\section*{Question: reset-gap statistics of a tunnelling memory cell}

A model resistive memory cell has a silver filament in GeS$_2$. After each reset a gap $g$ separates the filament from the counter-electrode, and the low-bias resistance is
\begin{equation}
R=R_0\exp(g/\lambda),\qquad \lambda>0 .
\label{model}
\end{equation}
The gaps of different resets are independent Gaussian variables with mean $\bar g$ and standard deviation $s$. The reset setting changes $\bar g$ and leaves $s$, $\lambda$ and $R_0$ unchanged. The Gaussian is taken over the whole real line.

Conventions: $\ln$ is the natural logarithm, and its argument $R$ stands for $R/(1\ \mathrm{M}\Omega)$. Angle brackets denote averages over the model distribution. Uncertainties are single standard deviations, carried to first order in the deviations of the data.

The following data were made for this exercise. Each setting $j$ comprises $N=400$ resets, and $R_{G,j}$ is the geometric mean of the resistances.

\begin{center}
\begin{tabular}{ccc}
setting $j$ & $\bar g_j$ / nm & $R_{G,j}$ / M$\Omega$\\ \hline
1 & 0.9 & 83.14\\
2 & 1.0 & 218.2\\
3 & 1.1 & 604.3
\end{tabular}
\end{center}

At setting 2 the arithmetic mean is $R_A=263.9\ \mathrm{M}\Omega$, and the sample standard deviation of $\ln R$ is $S=0.612$. The three mean gaps share one scale factor, whose relative standard uncertainty is $\varepsilon=2\,\%$.

\begin{enumerate}
\item[(a)] Find the distribution, median and mean of $R$. [5 marks]
\item[(b)] Show that one setting cannot fix $\lambda$, $s$ and $R_0$ separately, and infer them from all three settings. [7 marks]
\item[(c)] Carry the errors of the data through to these parameters. [6 marks]
\item[(d)] Use $R_A$ to test the lognormal form. [5 marks]
\item[(e)] Convert $\lambda$ into the height of a rectangular tunnelling barrier. [2 marks]
\end{enumerate}

\section*{Solution}

\subsection*{(a) Distribution, median and mean}

The logarithm of (\ref{model}) is linear in the gap, $\ln R=\ln R_0+g/\lambda$. A linear function of a Gaussian variable is Gaussian, so $\ln R$ has mean and standard deviation
\begin{equation}
\mu=\ln R_0+\frac{\bar g}{\lambda},\qquad \sigma=\frac{s}{\lambda}.
\label{musigma}
\end{equation}
Changing the variable from $\ln R$ to $R$ brings in the factor $1/R$, and the density of $R$ is lognormal:
\begin{equation}
p(R)=\frac{1}{R\,\sigma\sqrt{2\pi}}\exp\left[-\frac{(\ln R-\mu)^2}{2\sigma^2}\right],\qquad R>0 .
\end{equation}
The logarithm is increasing, so it maps the median of $R$ to the median of $\ln R$, which is $\mu$. The median resistance is therefore $R_{\rm med}=e^{\mu}=R_0\exp(\bar g/\lambda)$.

For the mean, write $g=\bar g+sZ$ with $Z$ a standard Gaussian variable. Completing the square, $\sigma z-z^2/2=\sigma^2/2-(z-\sigma)^2/2$, gives
\begin{equation}
\frac{\langle R\rangle}{R_{\rm med}}
=\int_{-\infty}^{\infty}\frac{e^{\sigma z-z^2/2}}{\sqrt{2\pi}}\,dz
=e^{\sigma^2/2}
=\exp\left(\frac{s^2}{2\lambda^2}\right).
\label{ratio}
\end{equation}

\subsection*{(b) Inference of the parameters}

At one setting the distribution of $R$ depends on the two numbers $\mu$ and $\sigma$. For any $a>0$ the replacement
\begin{equation}
\lambda\to a\lambda,\qquad s\to as,\qquad
\ln R_0\to\ln R_0+\frac{\bar g}{\lambda}\left(1-\frac1a\right)
\end{equation}
leaves both unchanged. Resistances taken at one mean gap therefore cannot separate the three parameters. A change of $\bar g$ removes this freedom, because the slope of $\mu$ against $\bar g$ is $1/\lambda$.

Let $y_j=\ln R_{G,j}$. This is the sample mean of $\ln R$ at setting $j$, so it estimates $\mu_j$. Since $s$ and $\lambda$ are common to the settings, the three $y_j$ have equal variances and enter a least-squares line with equal weights. With gap spacing $d=\bar g_2-\bar g_1=\bar g_3-\bar g_2$, minimise
\begin{equation}
\sum_{j=1}^{3}\left[y_j-A-b(\bar g_j-\bar g_2)\right]^2 .
\end{equation}
The offsets $-d,0,d$ sum to zero, so the two normal equations decouple:
\begin{equation}
A=\frac{y_1+y_2+y_3}{3},\qquad b=\frac{y_3-y_1}{2d}.
\end{equation}
With $L=y_3-y_1=\ln(R_{G,3}/R_{G,1})$, the parameters follow from (\ref{musigma}), with $S$ as the estimate of $\sigma$:
\begin{equation}
\lambda=\frac{2d}{L},\qquad s=S\lambda,\qquad \ln R_0=A-\frac{\bar g_2L}{2d}.
\label{estimates}
\end{equation}
The data give $L=1.98$, and hence
\begin{equation}
\lambda=0.1008\ \mathrm{nm},\qquad
s=0.0617\ \mathrm{nm},\qquad
R_0=11.0\ \mathrm{k}\Omega .
\end{equation}

The middle point tests the straight line. The combination $C=y_1-2y_2+y_3$ has expectation zero in the model and variance $(1+4+1)\sigma^2/N$. Its value is 0.0538, and its standard error is $\sigma\sqrt{6/N}=0.0750$. The deviation is below one standard error, so the data do not contradict a common $\lambda$.

The three geometric means lie close to a straight line on the logarithmic resistance scale, and $R_0$ is read where this line reaches zero gap, far outside the range of the data. The line is the fitted median resistance $R_0\exp(\bar g/\lambda)$ against the mean gap, with $\lambda=0.1008$ nm and $R_0=11.0$ k$\Omega$ held fixed.

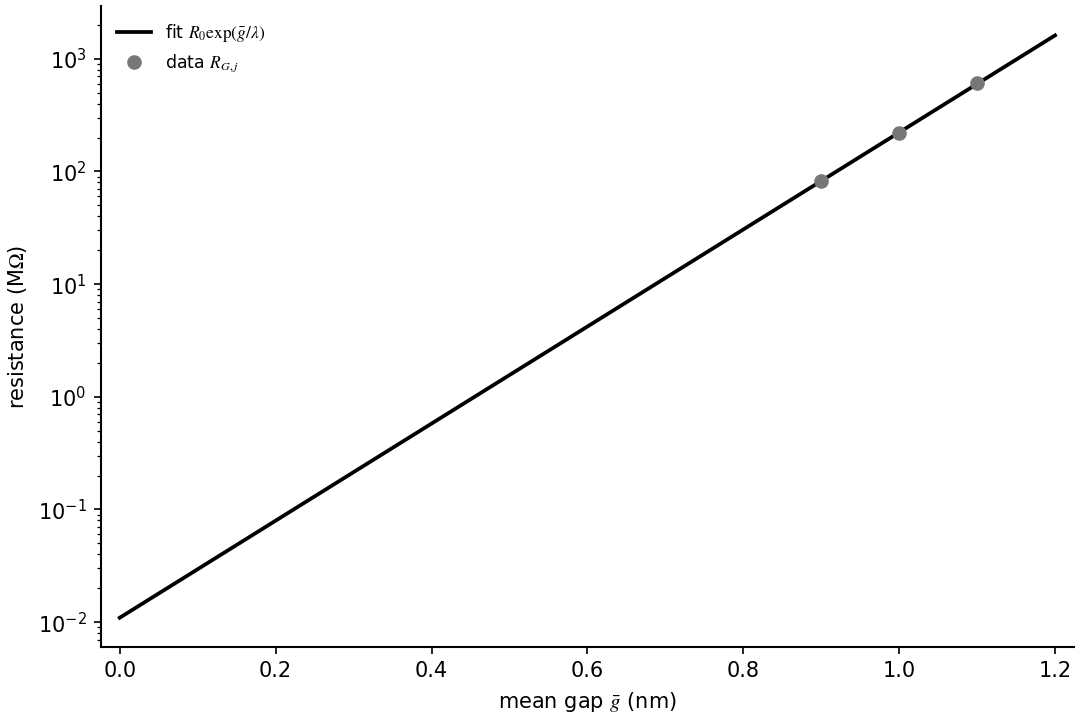

The inferred $s$ also shows what the Gaussian premise implies for negative gaps. At the smallest mean gap their probability is $\frac12\,\mathrm{erfc}[\bar g_1/(\sqrt2\,s)]$, which is 1.8 × 10⁻⁴⁸.

\subsection*{(c) Propagation of errors}

Each $y_j$ averages $N$ independent values of $\ln R$, so its variance is $\sigma^2/N$. For the sample variance, the first-order deviation is
\begin{equation}
\frac{S^2-\sigma^2}{\sigma^2}\simeq\frac1N\sum_{i=1}^{N}(Z_i^2-1).
\end{equation}
Since $\langle(Z^2-1)^2\rangle=3-2+1=2$, the relative variance of $S^2$ is $2/N$. The relative error of $S$ is half that of $S^2$, so
\begin{equation}
\left(\frac{\delta S}{S}\right)^2=\frac{1}{2N}.
\end{equation}

In $\lambda=2d/L$ the errors of $y_1$ and $y_3$ are independent, and the gap scale multiplies $d$. Thus
\begin{equation}
\left(\frac{\delta\lambda}{\lambda}\right)^2=\frac{2\sigma^2}{NL^2}+\varepsilon^2 .
\label{dlambda}
\end{equation}
The value of $S$ comes from setting 2, while $L$ comes from settings 1 and 3. Their errors are independent, and $s=S\lambda$ has
\begin{equation}
\left(\frac{\delta s}{s}\right)^2=\frac{1}{2N}+\frac{2\sigma^2}{NL^2}+\varepsilon^2 .
\label{ds}
\end{equation}
With $S$ in place of $\sigma$, the three terms correspond to relative errors of 3.5\,\%, 2.2\,\% and 2\,\%. The first is the largest. The total is 4.6\,\% for $s$ and 3.0\,\% for $\lambda$.

The errors of $s$ and $\lambda$ are correlated, because $s$ contains $\lambda$ as a factor. In $\sigma=s/\lambda$ this factor cancels, and the relative error of $\sigma$ is $1/\sqrt{2N}$, without any contribution from the gap scale.

The prefactor behaves differently. In (\ref{estimates}) $\bar g_2/d$ is a ratio of gaps, so a common scale error cancels. The coefficients of $y_1,y_2,y_3$ in $\ln R_0$ are $\frac13+\bar g_2/(2d)$, $\frac13$ and $\frac13-\bar g_2/(2d)$. The sum of their squares gives
\begin{equation}
(\delta\ln R_0)^2=\frac{\sigma^2}{N}\left(\frac13+\frac{\bar g_2^{\,2}}{2d^2}\right).
\end{equation}
The second term expresses the extrapolation from $\bar g_2$ to zero gap. Numerically $\delta\ln R_0=0.217$, so one standard deviation multiplies or divides $R_0$ by 1.24.

\subsection*{(d) Test of the lognormal form}

Equation (\ref{ratio}) predicts a mean-to-median ratio of $e^{S^2/2}=1.206$. The data give $R_A/R_{G,2}=1.209$. The comparison uses
\begin{equation}
D=\ln\frac{R_A}{R_{G,2}}-\frac{S^2}{2}.
\end{equation}
All its terms come from the same resets, so their errors must not be added as if they were independent. To first order,
\begin{equation}
D\simeq\frac1N\sum_{i=1}^{N}w(Z_i),\qquad
w(z)=e^{\sigma z-\sigma^2/2}-1-\sigma z-\frac{\sigma^2}{2}(z^2-1).
\end{equation}
The Hermite polynomials defined by $e^{\sigma z-\sigma^2/2}=\sum_n\sigma^n\mathrm{He}_n(z)/n!$ satisfy $\langle\mathrm{He}_m\mathrm{He}_n\rangle=n!\,\delta_{mn}$. The subtractions in $w$ remove the terms $n=0,1,2$, which leaves
\begin{equation}
(\delta D)^2=\frac1N\sum_{n=3}^{\infty}\frac{\sigma^{2n}}{n!}
=\frac{1}{N}\left(e^{\sigma^2}-1-\sigma^2-\frac{\sigma^4}{2}\right).
\end{equation}
The data give $D=0.00289$ with standard error 0.00491. The last digits of $R_A$ and $R_{G,2}$ are rounded within 0.05 M$\Omega$, and that of $S$ within 0.0005. Together these shift $D$ by at most 7.2 × 10⁻⁴ to first order, less than the standard error. Since $|D|$ is also below one standard error, this test does not contradict the lognormal form.

The ratio also supplies a second estimate, $\sigma_A=\sqrt{2\ln(R_A/R_{G,2})}=0.617$. Here the subtraction of $\ln R_{G,2}$ removes the terms $n=0,1$, and $\delta\sigma_A=\delta\ln(R_A/R_{G,2})/\sigma$. Hence
\begin{equation}
\frac{(\delta\sigma_A)^2}{(\delta S)^2}
=\frac{2\left(e^{\sigma^2}-1-\sigma^2\right)}{\sigma^4}
=1+\frac{\sigma^2}{3}+\cdots>1 ,
\end{equation}
because every term of the series is positive. The log standard deviation $S$ is the more precise of the two estimates, which justifies its use in (b).

\subsection*{(e) Barrier height}

Take a rectangular barrier of height $\varphi$ above the electron energy and a low-bias conductance proportional to the squared decay factor of the wave function across the gap. The tunnelling mass is an assumed parameter, $m/m_e=1$. In the barrier the wave function decays as $e^{-\kappa x}$ with $\hbar^2\kappa^2/(2m)=\varphi$, so $R\propto e^{2\kappa g}$. Comparison with (\ref{model}) gives $\kappa=1/(2\lambda)$ and
\begin{equation}
\varphi=\frac{\hbar^2}{8m\lambda^2},\qquad
\frac{\delta\varphi}{\varphi}=2\,\frac{\delta\lambda}{\lambda}.
\end{equation}
The barrier of the model is $\varphi=0.94\pm0.06$ eV.

\subsection*{Results for the answer sheet}

\begin{center}
\begin{tabular}{lll}
quantity & inferred value & standard uncertainty\\ \hline
$\sigma=s/\lambda$ & 0.612 & 0.022\\
$\lambda$ & 0.1008 nm & 0.0030 nm\\
$s$ & 0.0617 nm & 0.0028 nm\\
$R_0$ & 11.0 k$\Omega$ & factor 1.24\\
$\varphi$ & 0.94 eV & 0.06 eV
\end{tabular}
\end{center}